# The Fermi-surface singularity of exchange

**1. Premises.** Electrons move in $D\ge2$ dimensions in a uniform neutralising background. Their one-particle energy $\varepsilon(\mathbf k)$ is smooth and need not be isotropic. They repel each other through

$$V(r)=g\,r^{-p},\qquad g>0,\quad 0<p<D .$$

Comment 9 treats $p\ge D$. The state is a determinant of plane waves that fill the same bounded region $F$ of wave vectors for each spin. Its boundary, the Fermi surface $\partial F$, is closed, is twice continuously differentiable and does not touch itself. The Fourier convention is $v(\mathbf q)=\int d^Dr\,V(r)\,e^{-i\mathbf q\cdot\mathbf r}$.

Fix a point $\mathbf k_F$ of the surface, with outward unit normal $\mathbf n$, and put $\mathbf k=\mathbf k_F+\delta\,\mathbf n$. The quantity sought is the normal slope of the exchange self-energy,

$$S(\delta)=\mathbf n\cdot\nabla\Sigma_x(\mathbf k),$$

as $\delta\to0$. For a sphere, $\delta=k-k_F$ and $S=d\Sigma_x/dk$.

**2. Where the self-energy comes from.** The background cancels the Hartree potential. The Fock operator connects equal spins and has the kernel $-V(|\mathbf r-\mathbf r'|)\,\gamma(\mathbf r-\mathbf r')$, with the density matrix per spin $\gamma(\mathbf r)=(2\pi)^{-D}\int_F d^Dk'\,e^{i\mathbf k'\cdot\mathbf r}$. This kernel depends on the difference of the positions, so $e^{i\mathbf k\cdot\mathbf r}$ is an eigenfunction for any shape of $F$. Integration over $\mathbf r-\mathbf r'$ gives the eigenvalue

$$\Sigma_x(\mathbf k)=-\int_F\frac{d^Dk'}{(2\pi)^D}\,v(\mathbf k-\mathbf k').\tag{1}$$

**3. The transform of a power law.** Euler's integral for the gamma function writes the power as a sum of Gaussians:

$$r^{-p}=\frac{2}{\Gamma(p/2)}\int_0^\infty ds\,s^{p-1}e^{-s^2r^2}.\tag{2}$$

Each Gaussian has the transform $\pi^{D/2}s^{-D}e^{-q^2/4s^2}$. Hence, in the sense of distributions,

$$v(q)=\frac{2g\,\pi^{D/2}}{\Gamma(p/2)}\int_0^\infty ds\,s^{p-D-1}e^{-q^2/4s^2}.\tag{3}$$

The substitution $u=q^2/4s^2$ turns the integral into $\tfrac12(q/2)^{p-D}\,\Gamma\big((D-p)/2\big)$, so that

$$v(q)=g\,C\,q^{p-D},\qquad C=2^{D-p}\pi^{D/2}\,\frac{\Gamma\big((D-p)/2\big)}{\Gamma(p/2)}.\tag{4}$$

For $p=1$ this is $4\pi g/q^2$ in three dimensions and $2\pi g/q$ in two. Near $q=0$ the volume integral (1) behaves as $\int q^{p-1}dq$, which converges. Thus $\Sigma_x$ itself is finite and continuous, on the Fermi surface too.

**4. Why the slope is a surface integral.** Differentiating $v$ under the integral sign would produce $q^{p-D-1}$, which is not integrable at $q=0$ for $p\le1$. Instead take $\mathbf q=\mathbf k'-\mathbf k$ as the variable in (1). The integrand $v(q)$ is then independent of $\mathbf k$, and the region is $F$ displaced by $-\mathbf k$.

A step $d\mathbf k$ moves the boundary by $-d\mathbf k$. A surface element $dA'$ with outward normal $\mathbf n'$ therefore adds the volume $-\mathbf n'\cdot d\mathbf k\,dA'$. For $\mathbf k$ off the surface, $v$ is continuous throughout the swept layer. The two minus signs cancel:

$$\nabla\Sigma_x=\oint_{\partial F}\frac{dA'}{(2\pi)^D}\,v(\mathbf k-\mathbf k')\,\mathbf n'.$$

Projection on $\mathbf n$ gives

$$S(\delta)=\oint_{\partial F}\frac{dA'}{(2\pi)^D}\,v(\mathbf k-\mathbf k')\cos\theta,\qquad\cos\theta=\mathbf n\cdot\mathbf n'.\tag{5}$$

Here $\theta$ is the angle between the two *normals*. On a sphere centred at the origin it equals the angle between $\mathbf k$ and $\mathbf k'$. The derivation holds for any even $v$ that is locally integrable and continuous away from $q=0$.

**5. The patch that matters.** Near $\mathbf k_F$ the surface is a graph over its tangent plane,

$$\mathbf k'=\mathbf k_F+\mathbf t+h(\mathbf t)\,\mathbf n,\qquad t=|\mathbf t|\le\Lambda .$$

Smoothness supplies a constant $M$ with $|h|\le Mt^2/2$. Choose $\Lambda$ so small that $M\Lambda\le1/4$. The rest of the surface stays at a positive distance from $\mathbf k$ as $\delta\to0$, so its contribution to (5) has a finite limit.

On the patch, $dA'=(1+|\nabla h|^2)^{1/2}d^{D-1}t$ and $\cos\theta=(1+|\nabla h|^2)^{-1/2}$. The roots cancel, leaving

$$S_{\rm patch}=\frac{gC}{(2\pi)^D}\int_{t\le\Lambda}d^{D-1}t\,\big[t^2+(\delta-h)^2\big]^{(p-D)/2}.\tag{6}$$

For functions of $t$ alone the measure is $\Omega\,t^{D-2}dt$, with

$$\Omega=\frac{2\pi^{(D-1)/2}}{\Gamma\big((D-1)/2\big)}.$$

The integrand of (6) is at most $t^{p-D}$, and this bound integrates to $\Omega\int_0^\Lambda t^{p-2}dt$. The dimension has dropped out of the exponent. For $p>1$ the bound is integrable, and by dominated convergence $S$ tends to one finite value from both sides.

**6. Why curvature cannot change the divergence.** Let $p\le1$ and $|\delta|\le\Lambda$, and write $\ell^2=t^2+\delta^2$ for the squared distance to a point of the flat patch. The bracket in (6) differs from $\ell^2$ by

$$|h^2-2\delta h|\le\ell^2\left(M\ell+\tfrac14M^2\ell^2\right).$$

Since $M\ell\le\sqrt2/4$, this is less than $\ell^2/2$. By the mean value theorem, the integrand then differs from $\ell^{p-D}$ by at most a constant times $M\ell^{p-D+1}$.

The exponent $p-D+1$ is not positive and $\ell\ge t$, so the difference is also bounded by a constant times $Mt^{p-D+1}$. With the measure $t^{D-2}dt$ this bound integrates to a constant times $M\Lambda^p/p$. The curvature correction therefore has a finite limit, again by dominated convergence, and the divergent part is that of the plane $h=0$.

**7. The flat integral.** Put $h=0$ and $t=|\delta|\sinh y$ in (6):

$$S_{\rm flat}=\frac{gC\,\Omega}{(2\pi)^D}\,|\delta|^{p-1}\int_0^{Y}\tanh^{D-2}\!y\,\cosh^{p-1}\!y\,dy,\qquad Y=\operatorname{arsinh}\frac{\Lambda}{|\delta|}.\tag{7}$$

*For $p<1$* the integrand decays as $e^{-(1-p)y}$. Extending the integral to infinity adds a term of order $(\Lambda/|\delta|)^{p-1}$, which changes $S$ by a bounded amount. The substitution $u=\tanh^2y$ gives a beta integral:

$$\frac12\int_0^1u^{(D-3)/2}(1-u)^{-(1+p)/2}du=\frac{\Gamma\big((D-1)/2\big)\,\Gamma\big((1-p)/2\big)}{2\,\Gamma\big((D-p)/2\big)}.$$

The gamma functions containing $D$ cancel against those in $C$ and $\Omega$. The divergent term is $gA_p|\delta|^{p-1}$, with

$$A_p=\frac{\Gamma\big((1-p)/2\big)}{2^p\sqrt\pi\;\Gamma(p/2)}.\tag{8}$$

*For $p=1$* the integrand is $\tanh^{D-2}y$, whose difference from 1 is integrable up to infinity. The integral is $Y$ plus a term with a finite limit, and $Y=\ln(2\Lambda/|\delta|)+o(1)$. The prefactor follows from

$$C\,\Omega=2^{D-1}\pi^{(D-1)/2}\cdot2\pi^{(D-1)/2}=2^D\pi^{D-1},$$

and equals $g/\pi$ in every dimension $D\ge2$.

**8. The criterion.** Comments 5 to 7 together give, for $\delta\to0$ from either side,

$$\boxed{S(\delta)=\begin{cases}gA_p\,|\delta|^{p-1}+O(1),&0<p<1,\\[4pt]\dfrac{g}{\pi}\ln\dfrac{Q}{|\delta|}+o(1),&p=1,\\[8pt]S(0)+o(1),\quad S(0)\ \text{finite},&p>1.\end{cases}}\tag{9}$$

The wave number $Q$ collects all the finite terms and depends on the surface and on the point $\mathbf k_F$. The coefficients $gA_p$ and $g/\pi$ depend on neither, nor on $D$. Because $\varepsilon$ is smooth, the Hartree-Fock normal velocity $(\mathbf n\cdot\nabla\varepsilon+S)/\hbar$ diverges at every point of the Fermi surface when $p\le1$.

The sphere in three dimensions provides closed forms. For $p=1$, with $x=k/k_F$ and $c=\cos\theta$, equation (5) reads

$$S=\frac g\pi\int_{-1}^1\frac{c\,dc}{1+x^2-2xc}=\frac g\pi\left[\frac{1+x^2}{2x^2}\ln\left|\frac{1+x}{1-x}\right|-\frac1x\right].$$

As $x\to1$ the bracket becomes $\ln(2k_F/|\delta|)-1$, so $Q=2k_Fe^{-1}$. For $1<p<3$ and $\delta=0$, use the chord $q=|\mathbf k_F-\mathbf k'|$ as the variable. Then $dA'=2\pi q\,dq$ and $\cos\theta=1-q^2/2k_F^2$, and

$$S(0)=\frac{gC}{4\pi^2}\int_0^{2k_F}q^{p-2}\left(1-\frac{q^2}{2k_F^2}\right)dq=\frac{gC}{4\pi^2}\,\frac{3-p}{p^2-1}\,(2k_F)^{p-1}.$$

This value is finite and has a pole at $p=1$, as (9) requires.

The full slope (5) of the three-dimensional sphere is compared in the figure with the limiting forms (9), for $p=1/2$, $1$ and $3/2$, outside the surface and in units of $g\,k_F^{p-1}$. As $\delta$ decreases, the slope for $p=1/2$ approaches the power law $gA_p\,\delta^{-1/2}$, and that for $p=1$ merges with $(g/\pi)\ln(Q/\delta)$, where $Q=2k_Fe^{-1}$. Only the slope for $p=3/2$ levels off, at the finite value $S(0)$.

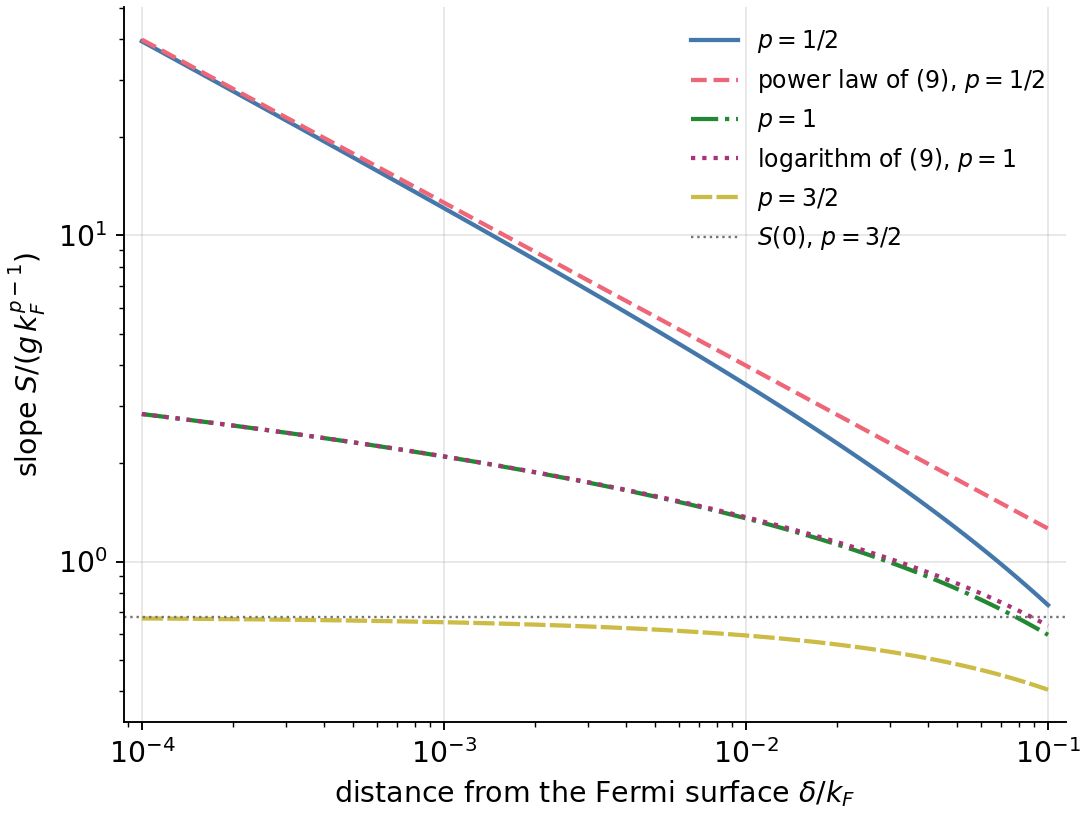

**9. The tail of the interaction decides.** Cut the integral (2) off at $s=\mu$. The resulting interaction $V_\mu$ is finite at $r=0$ and keeps the tail $g\,r^{-p}$. For $p<D$, the transform of the removed part is the portion $s>\mu$ of (3). It is continuous and obeys

$$0\le v(q)-v_\mu(q)\le\frac{2g\,\pi^{D/2}}{\Gamma(p/2)}\,\frac{\mu^{p-D}}{D-p}.\tag{10}$$

A bounded continuous function integrated over a surface of finite area contributes a finite limit to (5). Softening the core therefore leaves the divergent terms of (9) unchanged.

For $p\ge D$ the pure power is not integrable at $r=0$, and we take $V_\mu$ as the interaction. In the portion $s<\mu$ of (3), $s^p\le\mu^{p-3/2}s^{3/2}$. Hence $v_\mu$ is bounded by a constant times $q^{3/2-D}$, the transform for $p=3/2$. By comment 5 the slope is finite.

**10. Fractions of exchange.** For $p=1$ the cut integral (2) is an error function, $V_\mu=g\operatorname{erf}(\mu r)/r$. Consider a Fock term built from a fraction $a$ of the bare interaction and a fraction $b$ of this long-range part:

$$V_{ab}=g\,\frac{a+b\operatorname{erf}(\mu r)}{r}=(a+b)\,\frac gr-b\,g\,\frac{\operatorname{erfc}(\mu r)}{r}.$$

Equation (5) is linear in the interaction, and the last term has a bounded transform by (10). Therefore

$$S_{ab}(\delta)=(a+b)\,\frac g\pi\ln\frac{Q}{|\delta|}+O(1).\tag{11}$$

A local potential added to the Fock term is constant in a uniform state and has no slope. Any nonzero fraction of bare exchange ($b=0$) or of erf exchange ($a=0$, any $\mu>0$) thus keeps the logarithm. It disappears when $a+b=0$, which is pure erfc exchange. In three dimensions the portion $s>\mu$ of (3) gives

$$v_{\rm erfc}(q)=\frac{4\pi g}{q^2}\left(1-e^{-q^2/4\mu^2}\right).\tag{12}$$

**11. Illustration: a copper-like metal with a non-spherical Fermi surface.** Model the conduction electrons of a copper line by plane waves with $D=3$, $p=1$ and $g=e_0^2/4\pi\varepsilon_0$, where $e_0$ is the elementary charge. Then $g/\pi$ = 0.458 eV nm. Give the Fermi surface the cubic form

$$R=k_*\left[1+\eta\left(\tfrac35-w\right)\right],\qquad w=u_1^4+u_2^4+u_3^4,$$

where $R$ is its radius along the unit vector $\mathbf u$. This form is assumed, as are the values $k_*$ = 14 nm⁻¹, $\eta$ = 0.2 and $\mu$ = 2 nm⁻¹. The numbers below belong to this model and are not measured properties of copper.

Take polar angles $\vartheta,\varphi$ about [100] or [111], with $\varphi$ measured from the direction of a cube axis projected on the plane normal to the polar axis. Then

$$w_{[100]}=\cos^4\vartheta+\tfrac14(3+\cos4\varphi)\sin^4\vartheta,$$

$$w_{[111]}=\tfrac13\cos^4\vartheta+2\cos^2\vartheta\sin^2\vartheta+\tfrac12\sin^4\vartheta+\tfrac{2\sqrt2}{3}\cos\vartheta\sin^3\vartheta\cos3\varphi .$$

By symmetry the normal at $\vartheta=0$ is radial. The radii there are $k_F$ = 12.9 nm⁻¹ for [100] and 14.7 nm⁻¹ for [111]. The curvatures $(R-\partial_\vartheta^2R)/R^2$ are 0.0101 nm and 0.102 nm.

Put $\rho=R\sin\vartheta$, $z=R\cos\vartheta$ and $k=k_F+\delta$. The projected area element is $dA'\cos\theta=\rho\,\partial_\vartheta\rho\,d\vartheta\,d\varphi$, so (5) becomes

$$S=\frac g\pi\left\langle\int_0^\pi\frac{\rho\,\partial_\vartheta\rho}{W}\,d\vartheta\right\rangle,\qquad W=\rho^2+(k-z)^2,\tag{13}$$

where the angle brackets denote the average over $\varphi$.

To find $Q$, write $\rho\,\partial_\vartheta\rho=\tfrac12\partial_\vartheta W+(k-z)\,\partial_\vartheta z$. The first term integrates to $\ln[(2k_F+\delta)/|\delta|]$. The second gives an integrand bounded by $|\partial_\vartheta z|/2\rho$, which stays finite at both poles, so $\delta$ may be set to zero in it:

$$Q=2k_F\exp\left\langle\int_0^\pi\frac{(k_F-z)\,\partial_\vartheta z}{\rho^2+(k_F-z)^2}\,d\vartheta\right\rangle.\tag{14}$$

Quadrature gives $Q$ = 11.0 nm⁻¹ for [100] and 9.66 nm⁻¹ for [111].

The table lists $S$ in eV nm from (13). For erfc exchange the integrand carries the factor $1-e^{-W/4\mu^2}$ of (12), and the erf slope is the bare slope minus the erfc slope.

| $\delta/k_*$ | bare, [100] | bare, [111] | erf, [111] | erfc, [111] |
|---|---|---|---|---|
| 0.01 | 1.997 | 1.918 | 1.368 | 0.550 |
| 0.001 | 3.055 | 2.992 | 2.438 | 0.554 |
| 0.0001 | 4.111 | 4.051 | 3.497 | 0.554 |

For the two bare entries of the last row, (9) with (14) gives 4.111 and 4.052 eV nm. Over the last decade of $\delta$, both bare columns and the erf column rise by $(g/\pi)\ln10$ = 1.06 eV nm to within one percent, although the two points have different curvatures. A fraction $a=1/4$ of bare exchange still has a limiting rise of 0.264 eV nm per decade. The erfc slope, whose interaction lacks the $1/r$ tail, tends to the finite value 0.554 eV nm.